# Electrons in an undoped cylindrical memory cell: the closed Poisson–Boltzmann solution

## 1. Premises and conventions

A gate surrounds a solid semiconductor cylinder of radius $R$, with an insulating memory stack between them. The derivation uses these premises.

1. The channel is undoped, and its mobile carriers are electrons. Holes and fixed charge are left out of the charge density.
2. The potential $\psi$ depends on the distance $r$ from the axis alone.
3. The electrons follow Boltzmann statistics, with one quasi-Fermi level across the section, held fixed as the gate voltage changes.
4. The channel has a uniform permittivity $\varepsilon_s$. The stack and its interface with the channel carry no charge, so the cell holds no stored information charge.

The elementary charge $q$ is positive, $k$ is Boltzmann's constant and $T$ the temperature. The electron density is $n$, so the charge density is $-qn$. A prime on $Q'$ and $C'$ means "per unit length"; derivatives are written as fractions. $Q'$ is the positive magnitude of the mobile charge per length.

Premise 3 reads

$$n(r)=n_r\,e^{u(r)},\qquad u=\frac{q\psi}{kT},$$

where $n_r$ is the density at the place where $\psi=0$. Choosing $n_r$ chooses the zero of potential, and the choice is left open until Section 6.

Poisson's equation in cylindrical coordinates is

$$\frac1r\frac{d}{dr}\left(r\frac{d\psi}{dr}\right)=\frac{qn}{\varepsilon_s}.$$

Multiplying by $q/kT$ gives

$$\frac1r\frac{d}{dr}\left(r\frac{du}{dr}\right)=\frac{q^2n}{\varepsilon_s kT}. \tag{1}$$

On the axis, $u$ is finite and symmetry requires $du/dr=0$.

## 2. Two variables that remove the radius

Equation (1) is nonlinear because $n$ contains $e^u$, and $r$ appears in it explicitly. Define two dimensionless quantities:

$$s=r\frac{du}{dr},\qquad g=\frac{q^2r^2n}{\varepsilon_s kT}.$$

The first has a direct meaning. Let $\lambda(r)$ be the magnitude of the electron charge per length inside radius $r$. The outward field is $-d\psi/dr$, and Gauss's law gives $2\pi r\varepsilon_s(-d\psi/dr)=-\lambda$. Hence

$$\lambda(r)=2\pi\varepsilon_s\frac{kT}{q}\,s(r). \tag{2}$$

**Stop and predict.** What are $r\,ds/dr$ and $r\,dg/dr$ in terms of $s$ and $g$?

Multiplying (1) by $r^2$ turns its left side into $r\,ds/dr$ and its right side into $g$:

$$r\frac{ds}{dr}=g. \tag{3}$$

For $g$, take the logarithmic derivative. The factor $r^2$ contributes 2, and $n\propto e^u$ contributes $r\,du/dr=s$. Therefore

$$r\frac{dg}{dr}=g\,(2+s). \tag{4}$$

The radius now enters both equations through the same operator $r\,d/dr$.

## 3. The first integration

**Stop and predict.** How can $r$ be eliminated from (3) and (4)?

Divide one by the other. This is permitted for $r>0$, because $n>0$ makes $g>0$:

$$\frac{dg}{ds}=2+s.$$

Integration gives $g=2s+s^2/2+\text{constant}$. On the axis $du/dr=0$ and $n$ is finite, so $s=0$ and $g=0$ there. The constant is zero, and

$$g=\frac{s(s+4)}{2}. \tag{5}$$

Inserting this in (3) leaves a first-order equation:

$$r\frac{ds}{dr}=\frac{s(s+4)}{2}. \tag{6}$$

## 4. The second integration

By (3), $s$ increases with $r$. Since it starts from zero, it is positive for $r>0$, and the variables in (6) can be separated:

$$\frac{ds}{s(s+4)}=\frac{dr}{2r}.$$

Partial fractions give

$$\frac{1}{s(s+4)}=\frac14\left(\frac1s-\frac1{s+4}\right).$$

Integrating and multiplying by 4,

$$\ln\frac{s}{s+4}=2\ln r+\text{constant}.$$

So $s/(s+4)$ is proportional to $r^2$. Name its value at the channel surface $b$:

$$\frac{s}{s+4}=b\,\frac{r^2}{R^2},\qquad b=\frac{s(R)}{s(R)+4}. \tag{7}$$

**Stop and predict.** Which values can $b$ take?

Because $s(R)$ is positive and finite, $0<b<1$. The bound follows from the definition of $b$ and needs no further condition.

Solving (7) for $s$ gives

$$s(r)=\frac{4b\,r^2/R^2}{1-b\,r^2/R^2}. \tag{8}$$

## 5. Density, potential and charge

**Density.** From the definition of $g$ and from (5),

$$n=\frac{\varepsilon_s kT}{q^2r^2}\,\frac{s(s+4)}{2}.$$

Equation (8) also gives $s+4=4/(1-br^2/R^2)$. The product is

$$\frac{s(s+4)}2=\frac{8b\,r^2/R^2}{(1-b\,r^2/R^2)^2}.$$

The factor $r^2$ cancels, leaving

$$n(r)=\frac{n_*\,b}{(1-b\,r^2/R^2)^2},\qquad n_*=\frac{8\varepsilon_s kT}{q^2R^2}. \tag{9}$$

At the axis and at the surface this becomes

$$n(0)=n_*b=\frac{8\varepsilon_s kT\,b}{q^2R^2},\qquad n(R)=\frac{n_*b}{(1-b)^2}. \tag{10}$$

**Potential.** Since $u=\ln(n/n_r)$,

$$\psi(r)=\frac{kT}{q}\left[\ln\frac{n_*b}{n_r}-2\ln\left(1-b\frac{r^2}{R^2}\right)\right]. \tag{11}$$

To check it, differentiate: $r\,du/dr$ returns (8). A second differentiation gives

$$\frac1r\frac{ds}{dr}=\frac{8b}{R^2(1-br^2/R^2)^2}=\frac{q^2n}{\varepsilon_s kT},$$

which is (1). Every $b$ between 0 and 1 therefore gives a solution.

**Charge.** Put $r=R$ in (2) and (8):

$$\boxed{Q'=Q_0'\,\frac{b}{1-b},\qquad Q_0'=8\pi\varepsilon_s\frac{kT}{q}} \tag{12}$$

The charge scale $Q_0'$ does not contain the radius. Inverting (12) gives

$$b=\frac{Q'}{Q'+Q_0'}. \tag{13}$$

**Stop and predict.** If $Q'$ grows without bound, does the axis density do the same?

It does not. By (13), $b$ tends to 1, so $n(0)=n_*b$ rises towards the ceiling $n_*$. To locate the added charge, use (2) and (8) at a general radius:

$$\lambda(r)=Q_0'\,\frac{b\,r^2/R^2}{1-b\,r^2/R^2}. \tag{14}$$

For any fixed $r<R$ this has the finite limit $Q_0'r^2/(R^2-r^2)$ as $b\to1$. The charge within half the radius, for example, stays below $Q_0'/3$. The unbounded part of $Q'$ therefore gathers at the surface.

The average density over the section is $\bar n=Q'/(\pi R^2q)=n_*b/(1-b)$. Comparison with (10) gives $\bar n^2=n(0)\,n(R)$: the average is the geometric mean of the axis and surface densities.

## 6. Adding the memory stack

Let layer $j$ of the stack have permittivity $\varepsilon_j$ and extend from radius $r_{j-1}$ to $r_j$, with $r_0=R$.

**Stop and predict.** Does the flux $2\pi r\varepsilon\,d\psi/dr$ change from layer to layer?

The stack and its channel interface are free of charge, so Gauss's law keeps this flux equal to $Q'$ throughout. In layer $j$,

$$\frac{d\psi}{dr}=\frac{Q'}{2\pi\varepsilon_j r}.$$

Integrating through all layers gives the potential rise from the channel surface to the gate:

$$\psi_G-\psi(R)=\frac{Q'}{C'},\qquad \frac1{C'}=\sum_j\frac{\ln(r_j/r_{j-1})}{2\pi\varepsilon_j}. \tag{15}$$

The applied gate voltage $V_G$ differs from $\psi_G$ by a constant $V_0$, which contains the contact potential between gate and channel and depends on the chosen zero of $\psi$. Now choose $n_r=n_*$, so that $\psi=0$ where the density equals $n_*$. With the gate drive $U=V_G-V_0=\psi_G$, equations (11), (12) and (15) give

$$\boxed{U=\frac{kT}{q}\left[\ln b-2\ln(1-b)\right]+\frac{Q_0'}{C'}\,\frac{b}{1-b}} \tag{16}$$

**Stop and predict.** Could two values of $b$ belong to the same gate drive?

Differentiate:

$$\frac{dU}{db}=\frac{kT}{q}\,\frac{1+b}{b(1-b)}+\frac{Q_0'}{C'}\,\frac{1}{(1-b)^2}>0.$$

$U$ rises continuously from $-\infty$ as $b$ leaves 0 to $+\infty$ as $b$ approaches 1. Each gate drive therefore fixes one $b$, and with it the charge, the density and the potential.

The same derivative shows how the charge responds to the gate. From (12), $d\ln Q'/db=1/[b(1-b)]$, so

$$\frac{dU}{d\ln Q'}=\frac{kT}{q}(1+b)+\frac{Q'}{C'}. \tag{17}$$

**Stop and predict.** What are the two limits of this response?

For $b\to0$ the right side tends to $kT/q$, so the charge grows exponentially with gate drive. For the other limit, write (17) as

$$\frac{dQ'}{dU}=\frac{Q'}{(kT/q)(1+b)+Q'/C'}.$$

As $Q'\to\infty$, the first term in the denominator stays bounded and the ratio tends to $C'$. The charge then grows linearly with gate drive, at a rate set by the stack.

## 7. Numerical illustration

Take a solid silicon channel with $R=$ 30 nm at $T=$ 300 K. Its static dielectric constant is 11.7 (compiled value, Ioffe Institute). The surrounding stack is a model with three assumed layers, listed from the channel outwards:

| Layer | Assumed thickness (nm) | Assumed relative permittivity |
|---|---:|---:|
| inner | 4 | 4 |
| middle | 6 | 7 |
| outer | 7 | 4 |

First find the scales. The thermal voltage $kT/q$ is 25.9 mV. Equation (12) gives $Q_0'=$ 6.73 × 10⁻¹¹ C/m, and (9) gives the axis ceiling $n_*=$ 1.49 × 10¹⁷ cm$^{-3}$. For the model stack, (15) gives $C'=$ 5.87 × 10⁻¹⁰ F/m.

**Stop and predict.** The gate drive is doubled from 0.25 V to 0.5 V. Which grows by the larger factor, the total charge or the axis density?

Solve (16) numerically for $b$ at each drive, then use (10), (12), (14) and (15):

| Quantity | $U=$ 0.25 V | $U=$ 0.5 V |
|---|---:|---:|
| $b$ | 0.644 | 0.788 |
| $Q'$ (C/m) | 1.22 × 10⁻¹⁰ | 2.50 × 10⁻¹⁰ |
| $n(0)$ (cm$^{-3}$) | 9.57 × 10¹⁶ | 1.17 × 10¹⁷ |
| $n(R)$ (cm$^{-3}$) | 7.57 × 10¹⁷ | 2.60 × 10¹⁸ |
| charge within $R/2$ (C/m) | 1.29 × 10⁻¹¹ | 1.65 × 10⁻¹¹ |
| surface potential $\psi(R)$ (V) | 0.0421 | 0.0740 |
| stack drop $Q'/C'$ (V) | 0.208 | 0.426 |

The total charge grows by a factor of 2.05, the axis density by a factor of 1.22. The total charge has the larger factor because $Q'/n(0)$ is proportional to $1/(1-b)$, which increases with $b$. At the higher drive the axis has reached 78.8 percent of its ceiling, and the model cell holds 1560 electrons per micrometre of channel length.

The axis density levels off below its ceiling $n_*$, while the surface density and the average density, which is proportional to $Q'$, keep rising with gate drive. All three are plotted against $U$ for the model cell, with $R=$ 30 nm, $T=$ 300 K and the layers of the stack held fixed. At low drive the curves merge into one exponential rise; where they separate, the average stays midway between the other two on the logarithmic scale, as a geometric mean must.

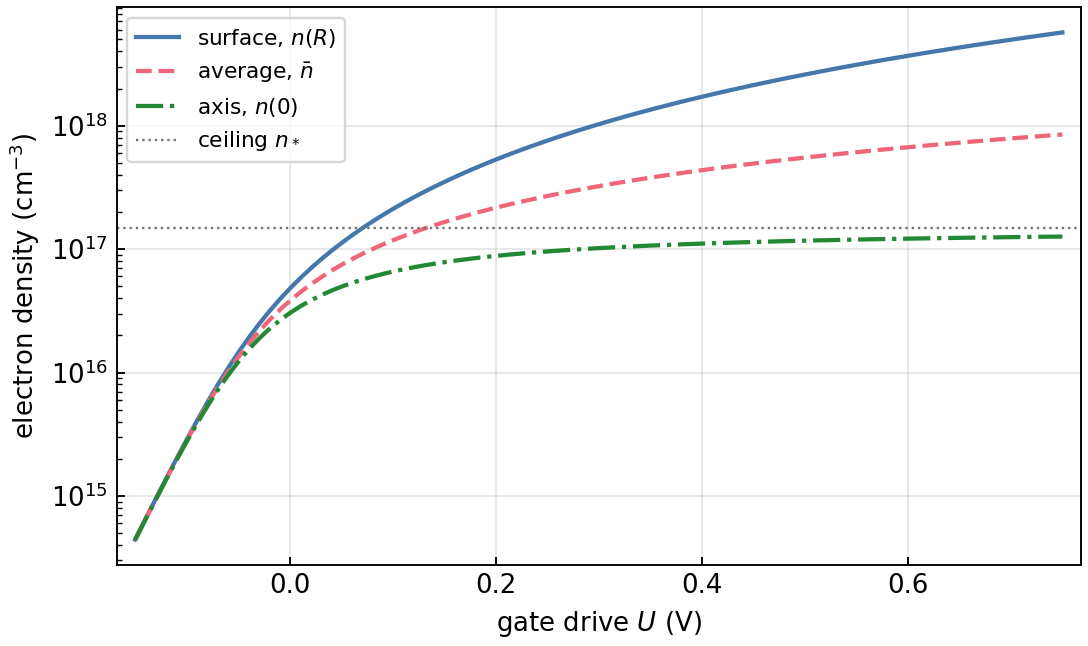

